# Appendix A. The Nyquist theorem from a matched transmission line

A resistor of resistance $R$ in thermal equilibrium at temperature $T$ shows a fluctuating voltage at its open terminals. We derive the spectrum of this voltage by connecting the resistor to a lossless transmission line, computing the energy that the fluctuations place on the line, and equating it with the energy that statistical mechanics assigns to the modes of the line.

## A.1 Conventions and premises

Frequencies $f$ are positive, $\omega=2\pi f$, and harmonic quantities vary as $e^{j\omega t}$. The Planck and Boltzmann constants are $h$ and $k$. For a real, stationary signal $y(t)$ of zero mean, the correlation function and the **one-sided** spectral density are

$$
\mathcal C_y(s)=\tfrac12\langle y(t)y(t+s)+y(t+s)y(t)\rangle,\qquad
S_y(f)=4\int_0^\infty \mathcal C_y(s)\cos(2\pi fs)\,ds. \tag{A1}
$$

The symmetrised product makes the definition apply to quantum operators as well as to classical variables. By the Wiener–Khinchin theorem, a frequency band contributes the integral of $S_y$ over that band to $\langle y^2\rangle$.

If $y$ is formed from mutually uncorrelated signals $a_i$ through linear transfer functions $H_i(f)$, its spectrum is $\sum_i|H_i|^2S_{a_i}$. If a voltage and a current are formed from the same signals through $H_i$ and $G_i$, the mean power per unit frequency is $\sum_i\mathrm{Re}(H_iG_i^*)\,S_{a_i}$.

The derivation rests on four premises.

**P1. Linear elements.** Each element is a lumped, passive, linear, time-invariant two-terminal device. Its terminal voltage is $V=e+ZI$, where $I$ flows into the element, $Z(f)$ is its impedance and $e(t)$ is its noise source. Setting $I=0$ identifies $e$ as the open-circuit voltage. A resistor is an element with $Z=R>0$, real and constant over the frequencies considered.

**P2. Noise sources.** The source $e(t)$ is stationary and has zero mean. Its spectrum $S_e(f)$ is continuous, is determined by the element and its temperature, and does not depend on the attached circuit. The sources of separate elements are uncorrelated.

**P3. The line.** The transmission line is uniform and lossless and carries a single transverse electromagnetic mode of propagation. Its inductance $L'$ and capacitance $C'$ per unit length do not depend on frequency.

**P4. Equilibrium.** Each element is in internal thermal equilibrium and carries no bias current. An oscillator coupled to elements at a common temperature $T$ takes the canonical distribution at $T$ in the limit of vanishing damping. Two elements at the same temperature exchange no net power in any frequency interval (detailed balance).

## A.2 Power exchanged between two elements

Connect the resistor to a load of impedance $Z_L=R_L+jX_L$ whose own source $e_L$ has the spectrum $S_L$. By P1 and Kirchhoff's laws, the current into the load and the common terminal voltage are

$$
I=\frac{e-e_L}{R+Z_L},\qquad V=e-RI=\frac{Z_Le+Re_L}{R+Z_L}.
$$

The two sources are uncorrelated, so the net power per unit frequency flowing into the load is

$$
p_{\rm net}(f)=\frac{R_LS_e-RS_L}{|R+Z_L|^2}. \tag{A2}
$$

The first term is the power that the source of the resistor delivers to the load, and the second is the power returned by the source of the load. The first term can be written as $M\,S_e/4R$, with the mismatch factor

$$
M=\frac{4RR_L}{|R+Z_L|^2}=1-\left|\frac{Z_L-R}{Z_L+R}\right|^2. \tag{A3}
$$

The second form follows from $|Z_L+R|^2-|Z_L-R|^2=4RR_L$. A passive load has $R_L\ge0$, so $0\le M\le1$, and $M=1$ at $Z_L=R$. The largest power per unit frequency that the source delivers to a load is therefore $S_e/4R$.

## A.3 Waves, power and energy on the line

Let the line occupy $0\le z\le\ell$, and count the current as positive towards increasing $z$. By P3, voltage and current obey the telegrapher's equations

$$
\frac{\partial V}{\partial z}=-L'\frac{\partial I}{\partial t},\qquad
\frac{\partial I}{\partial z}=-C'\frac{\partial V}{\partial t}. \tag{A4}
$$

Define the wave velocity $v=1/\sqrt{L'C'}$ and the characteristic impedance $Z_0=\sqrt{L'/C'}$, so that $L'=Z_0/v$ and $C'=1/(vZ_0)$. Adding and subtracting the two equations shows that $V+Z_0I$ is a function of $t-z/v$ and that $V-Z_0I$ is a function of $t+z/v$. Calling these functions $2V_+$ and $2V_-$ gives

$$
V=V_++V_-,\qquad Z_0I=V_+-V_-. \tag{A5}
$$

The power flowing towards increasing $z$ is then

$$
VI=\frac{V_+^2-V_-^2}{Z_0},
$$

so each wave carries the power $V_\pm^2/Z_0$ in its own direction. In the energy per unit length, the cross terms of the electric and magnetic parts cancel because $L'/Z_0^2=C'$:

$$
\tfrac12C'V^2+\tfrac12L'I^2=C'\left(V_+^2+V_-^2\right)=\frac{V_+^2+V_-^2}{vZ_0}. \tag{A6}
$$

This cancellation holds whether or not the two waves are correlated.

Let $p_\pm(f)=S_{V_\pm}(f)/Z_0$ be the power per unit frequency in each wave. Propagation multiplies a harmonic amplitude by a phase factor of unit modulus, so $p_\pm$ do not depend on $z$. Integrating (A6) along the line gives the stored energy per unit frequency,

$$
w(f)=\frac{\ell}{v}\,\bigl[p_+(f)+p_-(f)\bigr]. \tag{A7}
$$

## A.4 The matched line

Terminate the two ends with identical resistors $R$ at the same temperature $T$. Their sources $e_1$ and $e_2$ are uncorrelated and have the same spectrum $S_e$. The current $I(0)$ leaves the first resistor and $I(\ell)$ enters the second, so P1 gives the boundary conditions

$$
V(0)=e_1-RI(0),\qquad V(\ell)=e_2+RI(\ell). \tag{A8}
$$

Choose a matched line, $Z_0=R$. With (A5), the conditions become

$$
V_+(0)=\frac{e_1}{2},\qquad V_-(\ell)=\frac{e_2}{2}.
$$

Neither outgoing wave contains any part of the incoming one. Each resistor therefore absorbs all that arrives and launches a wave of half its open-circuit voltage. The powers in the two directions are

$$
p_+=p_-=\frac{S_e}{4R}, \tag{A9}
$$

which is the maximum found in Section A.2. The two flows are equal and opposite, in agreement with detailed balance. Inserting (A9) into (A7) gives

$$
w(f)=\frac{1}{\Delta f}\,\frac{S_e(f)}{4R},\qquad \Delta f\equiv\frac{v}{2\ell}, \tag{A10}
$$

where $\Delta f$ is the inverse of the round-trip time.

Divide the frequency axis into intervals $J_n$ of width $\Delta f$, centred on $f_n=n\,\Delta f$ with $n=1,2,\dots$ The energy that the matched line holds in one interval is

$$
U_n^{\rm matched}=\frac{1}{\Delta f}\int_{J_n}\frac{S_e(f)}{4R}\,df. \tag{A11}
$$

The quantity $S_e/4R$, averaged over an interval, thus equals the energy stored in that interval. To determine this energy we count the modes of a closed line and then relate the closed line to the matched one.

## A.5 Modes of the closed line and their mean energy

Replace both resistors by short circuits, so that $V(0)=V(\ell)=0$. Introduce a flux variable $\Phi(z,t)$ by

$$
V=\frac{\partial\Phi}{\partial t},\qquad I=-\frac{1}{L'}\frac{\partial\Phi}{\partial z}.
$$

The first of equations (A4) is then satisfied identically, and the second becomes the wave equation with velocity $v$. A steady current circulating through the two shorts has zero frequency and does not contribute to any interval $J_n$. The remaining motion is expanded in the orthonormal functions that vanish at both ends:

$$
\Phi(z,t)=\sum_{n=1}^\infty\phi_n(t)\,\sqrt{\frac2\ell}\,\sin\frac{n\pi z}{\ell}.
$$

Insert this expansion into the energy density and integrate over the line. The orthogonality of the sines removes the terms that couple different $n$ in the electric energy, and that of the cosines removes them in the magnetic energy. The total is

$$
\mathcal H=\sum_n\left[\frac{C'}{2}\dot\phi_n^2+\frac{1}{2L'}\left(\frac{n\pi}{\ell}\right)^2\phi_n^2\right]
=\sum_n\frac{C'}{2}\left(\dot\phi_n^2+\omega_n^2\phi_n^2\right), \tag{A12}
$$

with $\omega_n=n\pi v/\ell$. The closed line is a set of independent harmonic oscillators with frequencies $\omega_n/2\pi=n\,\Delta f=f_n$. Each interval $J_n$ contains one mode, at its centre.

An oscillator of frequency $f$ has the energy levels $(m+\tfrac12)hf$, with $m=0,1,2,\dots$ In the canonical distribution, level $m$ has a probability proportional to $e^{-mx}$, where

$$
x=\frac{hf}{kT}.
$$

The normalising sum is the geometric series $\sum_me^{-mx}=1/(1-e^{-x})$. Its logarithmic derivative gives the mean number of quanta:

$$
\bar m=-\frac{d}{dx}\ln\frac{1}{1-e^{-x}}=\frac{1}{e^x-1}.
$$

The mean energy of a mode is therefore

$$
\bar E(f,T)=\frac{hf}{2}+\varepsilon(f,T),\qquad
\varepsilon(f,T)=\frac{hf}{e^{hf/kT}-1}. \tag{A13}
$$

Here $hf/2$ is the ground-state energy and $\varepsilon$ is the thermal excitation energy. Neither depends on $Z_0$.

## A.6 From the matched line to the closed line

Premise P4 assigns the energy (A13) to a mode of vanishing damping, whereas a wave on the matched line is absorbed after one transit. To connect the two cases, keep the resistors, $\ell$ and $v$ fixed and raise $Z_0$ above $R$. By P2, this leaves $S_e$ unchanged.

For general $Z_0$, inserting (A5) into (A8) gives

$$
V_+(0)=\tau e_1+\Gamma V_-(0),\qquad V_-(\ell)=\tau e_2+\Gamma V_+(\ell), \tag{A14}
$$

with the voltage-divider ratio and the reflection coefficient

$$
\tau=\frac{Z_0}{R+Z_0},\qquad \Gamma=\frac{R-Z_0}{R+Z_0}.
$$

At frequency $f$, one transit delays the phase by $\theta=2\pi f\ell/v=\pi f/\Delta f$. Hence $V_+(\ell)=e^{-j\theta}V_+(0)$ and $V_-(0)=e^{-j\theta}V_-(\ell)$. Eliminating $V_-$ from (A14) yields

$$
V_+(0)=\tau\,\frac{e_1+\Gamma e^{-j\theta}e_2}{1-\Gamma^2e^{-2j\theta}}.
$$

The same expression with $e_1$ and $e_2$ interchanged gives $V_-(\ell)$. Since the sources are uncorrelated,

$$
p_+=p_-=\frac{\tau^2}{Z_0}\,\frac{1+\Gamma^2}{|1-\Gamma^2e^{-2j\theta}|^2}\,S_e.
$$

The definitions of $\tau$ and $\Gamma$ give $\tau^2/Z_0=(1-\Gamma^2)/4R$. Writing $r=\Gamma^2$, we obtain

$$
p_\pm=\frac{S_e}{4R}\,K_r(\theta),\qquad
K_r(\theta)=\frac{1-r^2}{1-2r\cos2\theta+r^2}=\frac{1-r^2}{(1-r)^2+4r\sin^2\theta}. \tag{A15}
$$

By (A7), the energy in the interval $J_n$ is now

$$
U_n(r)=\frac{1}{\Delta f}\int_{J_n}\frac{S_e(f)}{4R}\,K_r\!\left(\frac{\pi f}{\Delta f}\right)df. \tag{A16}
$$

For $r=0$ the kernel equals 1, and (A16) reduces to the matched result (A11). Two properties of the kernel determine what happens as $r$ increases.

**The mean of the kernel is 1.** For $0\le r<1$, summing the geometric series in $re^{2j\theta}$ and taking the real part gives

$$
K_r(\theta)=1+2\sum_{m=1}^\infty r^m\cos2m\theta.
$$

Across $J_n$ the phase runs from $n\pi-\pi/2$ to $n\pi+\pi/2$, and each cosine integrates to zero over this range. Therefore

$$
\frac1\pi\int_{n\pi-\pi/2}^{n\pi+\pi/2}K_r(\theta)\,d\theta=1. \tag{A17}
$$

If $S_e$ is constant across an interval, the energy in that interval is thus the same for every degree of mismatch. Reflections redistribute the energy in frequency and leave its total unchanged.

**The kernel concentrates at the mode frequency.** The kernel is positive. For any fixed $\delta$ with $0<\delta\le|\theta-n\pi|\le\pi/2$, the last form in (A15) gives

$$
K_r(\theta)\le\frac{1-r^2}{4r\sin^2\delta},
$$

which tends to zero as $r\to1$. By (A17), the whole unit weight then gathers at $\theta=n\pi$, that is, at $f=f_n$. Because $S_e$ is continuous,

$$
\lim_{r\to1}U_n(r)=\frac{S_e(f_n)}{4R}. \tag{A18}
$$

The limit $r\to1$ is reached as $Z_0/R\to\infty$. In this limit $\Gamma\to-1$, so the terminations act as short circuits and the free oscillations become the modes of Section A.5. A free oscillation loses amplitude by the factor $r$ in each round trip, so its damping vanishes. Premise P4 then applies to the single mode in $J_n$:

$$
\lim_{r\to1}U_n(r)=\bar E(f_n,T). \tag{A19}
$$

## A.7 The Nyquist theorem

Equations (A18) and (A19) give $S_e(f_n)=4R\,\bar E(f_n,T)$. The length $\ell$ is arbitrary and $S_e$ does not depend on it, so a mode can be placed at any chosen frequency. Hence

$$
S_e(f)=4R\left[\frac{hf}{2}+\varepsilon(f,T)\right]=2Rhf\coth\frac{hf}{2kT}. \tag{A20}
$$

We define the **thermal open-circuit voltage noise** $S_V$ as the part of $S_e$ that remains after the ground-state term $2Rhf$ is subtracted:

$$
\boxed{S_V(f)=4R\,\varepsilon(f,T)=\frac{4Rhf}{e^{hf/kT}-1}} \tag{A21}
$$

The factor 4 can be traced through the matched line. There are $2\ell/v$ modes per unit frequency, each with the thermal energy $\varepsilon$. Half of this energy travels in each direction and reaches a termination within the transit time $\ell/v$. The power per unit frequency in one direction is therefore $\tfrac12(2\ell/v)\,\varepsilon\,(v/\ell)=\varepsilon$. That power is carried by a wave of amplitude $e/2$ on a line of impedance $R$, so it also equals $S_V/4R$.

### Arbitrary impedance and conduction mechanism

Let the load of Section A.2 be any element that satisfies P1, P2 and P4, held at the same temperature as the resistor. Detailed balance requires (A2) to vanish at each frequency, so $S_L=(R_L/R)\,S_e$. With (A20),

$$
S_L(f)=4\,\mathrm{Re}\,Z_L(f)\;\bar E(f,T). \tag{A22}
$$

The noise of the element is fixed by its temperature and the real part of its impedance. A pure reactance has no source. The charge, density and statistics of the carriers and the manner of their scattering enter through $Z_L$ and have no further effect. Two resistors with equal $R$ and $T$ therefore have the same noise spectrum, whatever their conduction mechanisms.

### Available power

Now hold the load at its own temperature $T_L$. By P2, its spectrum is (A22) evaluated at $T_L$. Inserting this and (A20) into (A2) gives

$$
p_{\rm net}(f)=M(f)\,\bigl[\varepsilon(f,T)-\varepsilon(f,T_L)\bigr]. \tag{A23}
$$

The ground-state terms have cancelled, so they transfer no net power.

The **available noise power** is defined as the largest net power that such a load can draw from the resistor. Since $0\le M\le1$ and $\varepsilon\ge0$, the maximum is reached for $Z_L=R$ and $T_L\to0$. In a band of width $B$ centred on $f_c$, with $f_c\ge B/2$, it is

$$
P_{\rm av}=\int_{f_c-B/2}^{f_c+B/2}\varepsilon(f,T)\,df. \tag{A24}
$$

The resistance does not appear in this expression. By (A21), the thermal mean-square open-circuit voltage in the same band is $4RP_{\rm av}$.

## A.8 The limit $hf\ll kT$

Write $\varepsilon=kT\,\eta(x)$, where

$$
\eta(x)=\frac{x}{e^x-1}=\frac x2\coth\frac x2-\frac x2=1-\frac x2+\frac{x^2}{12}+O(x^4). \tag{A25}
$$

As $x\to0$, $\eta$ tends to 1. When $hf\ll kT$ throughout the band, (A21) and (A24) therefore become

$$
\boxed{S_V=4kTR,\qquad P_{\rm av}=kTB} \tag{A26}
$$

The full spectrum $S_e=4kTR\,(\eta+x/2)$ has the same limit. The short-circuit current is $e/R$, so its spectrum in this limit is $S_I=4kT/R$.

The error of (A26) can be bounded. For $x>0$, the inequality $e^x-1>x$ gives $\eta<1$. The inequality $\tanh(x/2)<x/2$ gives $(x/2)\coth(x/2)>1$, and hence $\eta>1-x/2$. The lower bound is linear in $f$, so its average over the band equals its value at the centre. Integration over the band yields

$$
0<1-\frac{P_{\rm av}}{kTB}<\frac{hf_c}{2kT}. \tag{A27}
$$

Equations (A21) and (A24) hold under premises P1 to P4. Equation (A26) requires $hf\ll kT$ in addition, and (A27) bounds the resulting error.

The factor 4 in (A26) can be checked against equipartition. Connect a capacitor $C$ across a resistor whose resistance is constant at all frequencies, and take the classical limit $h\to0$. The capacitor voltage is formed from $e$ through the transfer function $1/(1+j\omega RC)$, so

$$
\langle V^2\rangle=\int_0^\infty\frac{4kTR}{1+(2\pi fRC)^2}\,df
=\frac{4kTR}{2\pi RC}\cdot\frac\pi2=\frac{kT}{C}. \tag{A28}
$$

The mean stored energy is $\tfrac12C\langle V^2\rangle=\tfrac12kT$, which is the equipartition value for one quadratic degree of freedom.

## A.9 Numerical illustration: a model TaN thin-film resistor at 77 K

We represent a TaN thin-film resistor at $T$ = 77 K by a uniform, unbiased sheet without parasitic reactance that satisfies P1, P2 and P4. Its sheet resistance at this temperature is assumed to be 25 Ω per square, and its length and width are assumed to be 20 µm and 10 µm. The resistance is the sheet resistance times the ratio of length to width, $R$ = 50 Ω. All results that depend on these parameters belong to the model.

The band has the centre $f_c$ = 10 GHz and the width $B$ = 1 GHz. The thermal energy is $kT$ = 6.64 meV, which corresponds to $kT/h$ = 1.60 THz. At the band centre, $x$ = 0.00623, and a mode holds on average $\bar m$ = 160 thermal quanta. The table compares the limit (A26) with (A21) and (A24).

| Quantity | Limit $hf\ll kT$ | Planck form |
|---|---|---|
| $S_V(f_c)$ (V²/Hz) | 2.126 × 10⁻¹⁹ | 2.120 × 10⁻¹⁹ |
| $\sqrt{S_V(f_c)}$ (nV/√Hz) | 0.4611 | 0.4604 |
| Open-circuit rms voltage in the band (µV) | 14.58 | 14.56 |
| $P_{\rm av}$ (pW) | 1.063 | 1.060 |
| $10\log_{10}(P_{\rm av}/1\,\mathrm{mW})$ (dBm) | -89.73 | -89.75 |

The available power falls short of $kTB$ by 0.3113 %, which is below the bound of 0.3116 % given by (A27). At this temperature, the same bound keeps the shortfall under 1 % for band centres up to 32.1 GHz.

The Planck form (A21) is compared in the figure with the limit $4kTR$ and with the full spectrum (A20), for $T$ = 77 K and a resistance held at $R$ = 50 Ω at all frequencies. The thermal part $S_V$ stays within 1 % of the limit up to 32.1 GHz, falls to 58 % of it at $f=kT/h$ = 1.60 THz, and decays exponentially at higher frequencies. The full spectrum $S_e$ instead rises above the limit and approaches the ground-state term $2Rhf$, which transfers no net power.

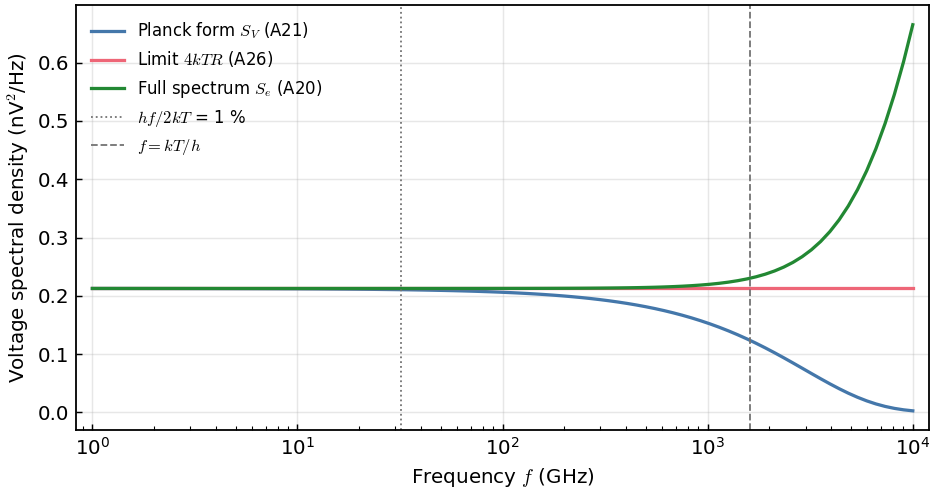

To follow the energy balance of the derivation, join two such resistors by a matched lossless line with an assumed length of 0.3 m and an assumed wave velocity of 1.2 × 10⁸ m/s. The transit time is 2.50 ns, and the mode spacing is $\Delta f$ = 200 MHz. The band covers 5 intervals $J_n$, from $n$ = 48 to $n$ = 52.

Each resistor sends the thermal power $P_{\rm av}$ along the line. By (A7), the matched line therefore stores the thermal energy $2\ell P_{\rm av}/v$ = 33.07 meV in the band. Summing $\varepsilon(f_n,T)$ over the corresponding modes of the short-circuited line gives 33.07 meV, the same value to the figures shown.

Doubling the assumed sheet resistance would multiply the noise voltages by $\sqrt2$ and double the impedance of the matched line. The available power in the band would remain 1.060 pW, because (A24) is fixed by the temperature and the band.